# Optimum bit split of a two-step single-slope converter

## Result

A two-step single-slope converter resolves $N$ bits. A coarse ramp delivers $a$ bits, and a fine ramp delivers the remaining $b=N-a$ bits together with $r$ redundant bits. If each ramp advances by one of its own steps per clock period, the conversion takes

$$T_r(a)=2^{a}+2^{N+r-a} \tag{1}$$

clock periods. Write $S=N+r$. Then the following holds.

1. **Continuous split.** Over real $a$, the minimum lies at
$$a^*=\frac{N+r}{2},\qquad T_r^*=2^{(N+r)/2+1}. \tag{2}$$
Without redundancy this is $a^*=N/2$ and $T_0^*=2^{N/2+1}$.

2. **Whole bits, $S$ even.** The optimum is $a=S/2$, and the minimum is the one in (2).

3. **Whole bits, $S$ odd.** Two splits are equally fast:
$$a=\frac{S-1}{2}\quad\text{and}\quad a=\frac{S+1}{2},\qquad T_r=3\cdot 2^{(S-1)/2}. \tag{3}$$

4. **Tolerance.** The output code is unaffected by a displacement of the coarse decision up to
$$m=\frac{2^{r}-1}{2^{a+1}}\,V_{\mathrm{FS}}, \tag{4}$$
where $V_{\mathrm{FS}}$ is the full-scale voltage. Of the two splits in (3), the one with the smaller $a$ has twice the tolerance of the other.

## Premises and conventions

**Bits.** $N$, $a$ and $r$ are integers with $N\ge 2$, $1\le a\le N-1$ and $0\le r\le N-2$. Where $a$ is treated as a real variable, it runs over the same interval. Since $2\le N+r\le 2N-2$, the point $a^*$ lies inside that interval.

**Voltages.** The signal $v$ satisfies $0\le v<V_{\mathrm{FS}}$ and is constant during the conversion. The least significant step and the coarse step are

$$\Delta=\frac{V_{\mathrm{FS}}}{2^{N}},\qquad D=\frac{V_{\mathrm{FS}}}{2^{a}}=2^{b}\Delta. \tag{5}$$

**Coarse phase.** A ramp common to all columns passes through the $2^a$ coarse intervals, one per clock period. Each column records the index $k$ of the interval in which its comparator switches. The coarse decision may be displaced by a voltage $e$ relative to the fine decision. The recorded index is therefore

$$k=\left\lfloor\frac{v+e}{D}\right\rfloor, \tag{6}$$

with $k=0$ if $v+e<0$ and $k=2^a-1$ if $v+e\ge V_{\mathrm{FS}}$. The displacement may differ from column to column and from one conversion to the next.

**Fine phase.** Each column adds a common fine ramp to its stored coarse level $kD$. The fine ramp covers a window of width $2^rD$ in steps of $\Delta$, one per clock period. The window is centred on the coarse interval, so that it extends beyond the interval by the same margin $m$ on both sides. The stored level and the fine ramp are free of error, and the levels needed below zero and above full scale are available.

**Time.** The ramps are shared, so a phase has to run through its whole range whatever the signal of a single column may be. $T$ counts the clock periods of the two phases. Resets and switching between the phases are left out at first and are added below.

## Proof

### Step 1: the margin and the clock count

The window has width $2^rD$, and the coarse interval inside it has width $D$. The remainder is shared equally between the two sides:

$$m=\frac{2^rD-D}{2}=\frac{2^r-1}{2}\,D. \tag{7}$$

Inserting $D=V_{\mathrm{FS}}/2^a$ gives (4).

The coarse phase has $2^a$ intervals and takes $2^a$ clock periods. The number of fine steps is the width of the window divided by $\Delta$:

$$\frac{2^rD}{\Delta}=2^r\,2^b=2^{N+r-a}. \tag{8}$$

The sum of both counts is (1). A redundant bit thus doubles the length of the fine phase and leaves the coarse phase unchanged. This asymmetry is what moves the optimum.

### Step 2: the window contains the signal if $|e|\le m$

Let $u=v-kD$ be the signal measured from the stored coarse level. The fine phase can convert the signal if

$$-m\le u<D+m. \tag{9}$$

Three cases cover all signals.

- **$0\le v+e<V_{\mathrm{FS}}$.** Equation (6) means $kD\le v+e<(k+1)D$. Subtracting $kD+e$ gives $-e\le u<D-e$. With $|e|\le m$, the lower limit is at least $-m$ and the upper limit is at most $D+m$, so (9) holds.
- **$v+e<0$.** Here $k=0$ and $u=v$. The signal satisfies $0\le v<-e\le m$, so (9) holds.
- **$v+e\ge V_{\mathrm{FS}}$.** Here $k=2^a-1$, so $kD=V_{\mathrm{FS}}-D$. From $v<V_{\mathrm{FS}}$ follows $u<D$, and from $v\ge V_{\mathrm{FS}}-e$ follows $u\ge D-e\ge D-m>-m$. Again (9) holds.

### Step 3: the code does not depend on the coarse decision

The fine phase records the index of the fine step that contains the signal, counted from the lower end of the window:

$$j=\left\lfloor\frac{u+m}{\Delta}\right\rfloor. \tag{10}$$

By (9), $0\le u+m<D+2m=2^rD$, so $j$ runs from $0$ to $2^{b+r}-1$ and fits into $b+r$ bits. The margin in units of the least significant step is

$$M=\frac{m}{\Delta}=(2^r-1)\,2^{b-1}, \tag{11}$$

which is an integer because $b\ge1$. The two results are combined by

$$y=2^bk-M+j. \tag{12}$$

Insert (10) with $u/\Delta=v/\Delta-2^bk$. Since $2^bk$ and $M$ are integers, they can be taken out of the floor function:

$$y=2^bk-M+\left\lfloor\frac{v}{\Delta}-2^bk+M\right\rfloor=\left\lfloor\frac{v}{\Delta}\right\rfloor. \tag{13}$$

Neither $k$ nor $e$ remains. Two columns with different displacements, both within $\pm m$, give the same code for the same signal. Within this model, column-to-column differences of the coarse decision then add no fixed-pattern noise.

### Step 4: the limit of the tolerance for $r\le a$

Let $r\le a$. Then $2^r-1\le2^a-1<2(2^a-1)$, and (7) gives $m<(2^a-1)D$. Take a constant displacement with $m<e\le(2^a-1)D$ and the signal $v=(2^a-1)D-e$, which is not negative. Then $v+e=(2^a-1)D$, so $k=2^a-1$ and $u=-e<-m$. The signal lies below the window.

For the opposite sign, take $m<-e\le(2^a-1)D$ and a signal with $D+m\le v<D-e$. This range is not empty, and its upper end does not exceed $V_{\mathrm{FS}}$. Now $v+e<D$, so $k=0$ and $u=v\ge D+m$. The signal lies above the window.

A displacement in either of these ranges therefore spoils the conversion of some signals, and $m$ is the limit of the tolerance. For $r=0$ the limit is $m=0$.

### Step 5: the continuous minimum

The two exponents in (1) have the sum $S$. Measure the split from the middle by $\delta=a-S/2$. Then $a=S/2+\delta$ and $S-a=S/2-\delta$, and

$$T_r(a)=2^{S/2}\left(2^{\delta}+2^{-\delta}\right)=2^{S/2+1}\cosh(\delta\ln2). \tag{14}$$

The hyperbolic cosine equals 1 at $\delta=0$ and increases strictly with $|\delta|$. The minimum is therefore unique. It lies at $a=S/2$ and has the value $2^{S/2+1}$, which is (2).

At this point $2^a=2^{S-a}$: both phases last equally long. The coarse phase delivers $(N+r)/2$ bits. The fine phase delivers $b=(N-r)/2$ bits of the result and $r$ redundant bits, together $(N+r)/2$ as well. Each redundant bit thus shifts half a bit of the result from the fine phase to the coarse phase.

### Step 6: whole bits

By (14), the clock count depends on $|\delta|$ alone and increases with it. The best integer $a$ is the one nearest to $S/2$.

- If $S$ is even, $S/2$ is an integer and $\delta=0$ is reached.
- If $S$ is odd, the nearest integers are $(S-1)/2$ and $(S+1)/2$, both at $|\delta|=1/2$. For either of them, one phase takes $2^{(S-1)/2}$ and the other $2^{(S+1)/2}=2\cdot2^{(S-1)/2}$ clock periods. The sum is (3).

These integers lie between $1$ and $N-1$. For even $S$ this follows from $2\le S\le 2N-2$. For odd $S$ the same limits tighten to $3\le S\le 2N-3$, which gives $(S-1)/2\ge1$ and $(S+1)/2\le N-1$.

From $r\le N-2$ follows $S\ge2r+2$, so the best integers satisfy $a\ge(S-1)/2>r$. By Step 4, $m$ is then the limit of the tolerance.

The two splits in (3) have the same $r$ and the same $V_{\mathrm{FS}}$. By (4), raising $a$ by one halves $m$. The smaller $a$ thus has twice the tolerance at the same conversion time. This completes the proof. $\blacksquare$

## Consequences

### Price of a wrong split

Dividing (14) by its minimum gives

$$\frac{T_r(a)}{T_r^*}=\cosh(\delta\ln2)=\frac{2^\delta+2^{-\delta}}{2}. \tag{15}$$

For even $S$, a split that is one bit off in either direction takes $5/4$ of the minimum time. For odd $S$, the best whole-bit splits take $3/(2\sqrt2)$ of the continuous minimum.

Suppose that $N$ is even and the split $a=N/2$ is kept when redundancy is added. Then $\delta=-r/2$, and the clock count is $2^{N/2}(1+2^r)$. For $r=1$ this equals $3\cdot2^{N/2}$, the whole-bit minimum (3), so nothing is lost. For $r=2$ it equals $5\cdot2^{N/2}$, whereas the optimum $a=N/2+1$ needs $4\cdot2^{N/2}$.

### Price of redundancy

From (2), the continuous minimum grows as

$$\frac{T_r^*}{T_0^*}=2^{r/2}. \tag{16}$$

With whole bits and even $N$, the first redundant bit raises the minimum from $2\cdot2^{N/2}$ to $3\cdot2^{N/2}$, a factor of $3/2$. The second raises it to $4\cdot2^{N/2}$, twice the value without redundancy.

The clock count $T_r$ from (1) is plotted against the number of coarse bits $a$, treated as real, for $N$ = 12 and zero, one and two redundant bits. Each redundant bit moves the minimum up by half a coarse bit and raises it, from 128 clock periods at $a$ = 6 through 181 at $a$ = 6.5 to 256 at $a$ = 7. For $r=1$ the curve has the same height at the whole-bit splits $a$ = 6 and $a$ = 7, on either side of its minimum.

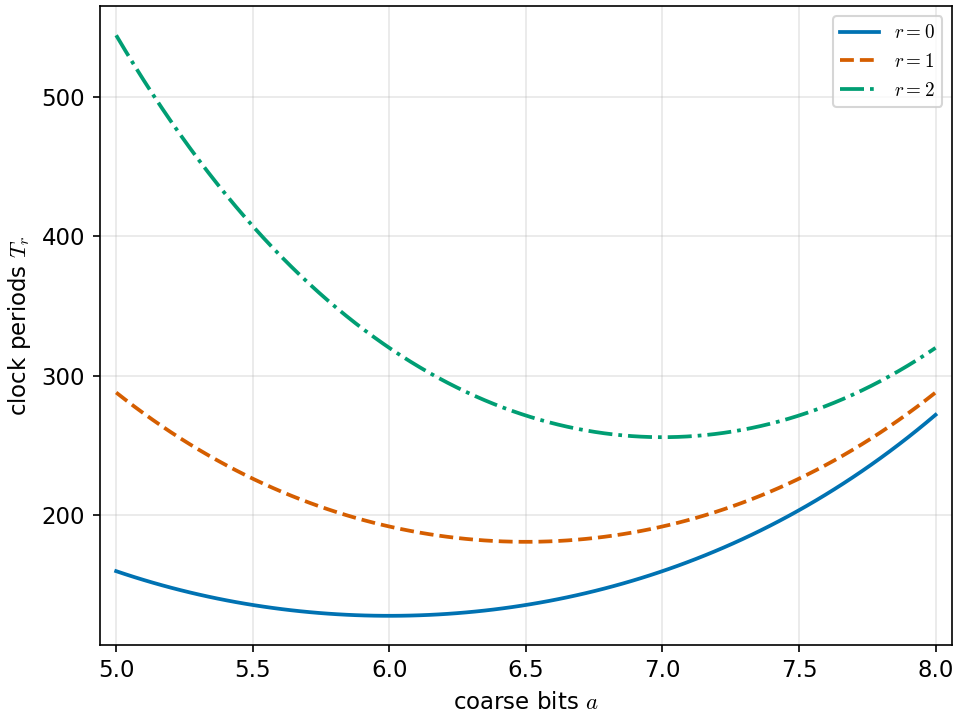

The tolerance at the continuous optimum follows from (4) with $a=(N+r)/2$:

$$\frac{m^*}{V_{\mathrm{FS}}}=\frac{2^r-1}{2^{(N+r)/2+1}}=2^{-N/2}\,\sinh\!\left(\frac{r\ln2}{2}\right). \tag{17}$$

It increases with $r$, even though the coarse step shrinks as $a^*$ moves up. Multiplying (17) by $T_r^*$ from (2) gives $m^*T_r^*=(2^r-1)V_{\mathrm{FS}}$.

### Fixed overhead and a slower coarse ramp

Let resets and switching take $c$ clock periods, independent of $a$, and let each coarse interval last $w>0$ clock periods instead of one. Then

$$T=c+w\,2^a+2^{S-a}. \tag{18}$$

The constant $c$ raises all splits equally and does not move the optimum. To find the effect of $w$, write $w=2^q$ with $q=\log_2w$. The two exponents become $a+q$ and $S-a$. Their mean is $(S+q)/2$, and half their difference is $a-(S-q)/2$. The step that led to (14) now gives

$$T=c+2\sqrt{w\,2^S}\,\cosh\!\left[\left(a-\frac{S-\log_2w}{2}\right)\ln2\right]. \tag{19}$$

The continuous optimum is

$$a^*=\frac{N+r-\log_2w}{2}, \tag{20}$$

provided that this value lies between $1$ and $N-1$. A coarse interval that lasts four times as long moves the optimum down by one bit.

A slower coarse ramp also removes the tie at odd $S$. With $p=(S-1)/2$, equation (18) gives

$$T(p+1)-T(p)=w\,2^p-2^p=(w-1)\,2^p. \tag{21}$$

For $1<w<2$, the continuous optimum (20) lies between $p$ and $p+1/2$. The nearest integer is $p$, and the smaller of the two splits is then the single optimum.

## Numerical illustration

A column converter has $N$ = 12 bits, a clock frequency of 500 MHz and $r$ = 1 redundant bit. Both ramps advance one step per clock period ($w=1$), and overhead is left out ($c=0$). The full-scale voltage is assumed to be 1 V; it enters the tolerance in millivolts but not the times.

Here $S$ = 13 is odd. The continuous optimum (2) lies at $a^*$ = 6.5 with 181.0 clock periods, which is not a split into whole bits. By (3), the two neighbouring integers are equally fast:

| Quantity | Smaller $a$ | Larger $a$ |
|---|---|---|
| Coarse bits $a$ | 6 | 7 |
| Fine bits of the result $b$ | 6 | 5 |
| Coarse clock periods | 64 | 128 |
| Fine clock periods, with redundancy | 128 | 64 |
| Total clock periods | 192 | 192 |
| Conversion time in ns | 384 | 384 |
| Tolerance $\pm m$ in least significant steps | 32 | 16 |
| Tolerance $\pm m$ in mV | 7.81 | 3.91 |

Without redundancy, the optimum split takes 128 clock periods or 256 ns, but it tolerates no displacement of the coarse decision. A single ramp through all codes takes 4096 clock periods or 8192 ns. The choice for this model converter is $a$ = 6: it converts in 384 ns and has the larger tolerance of the two fastest splits.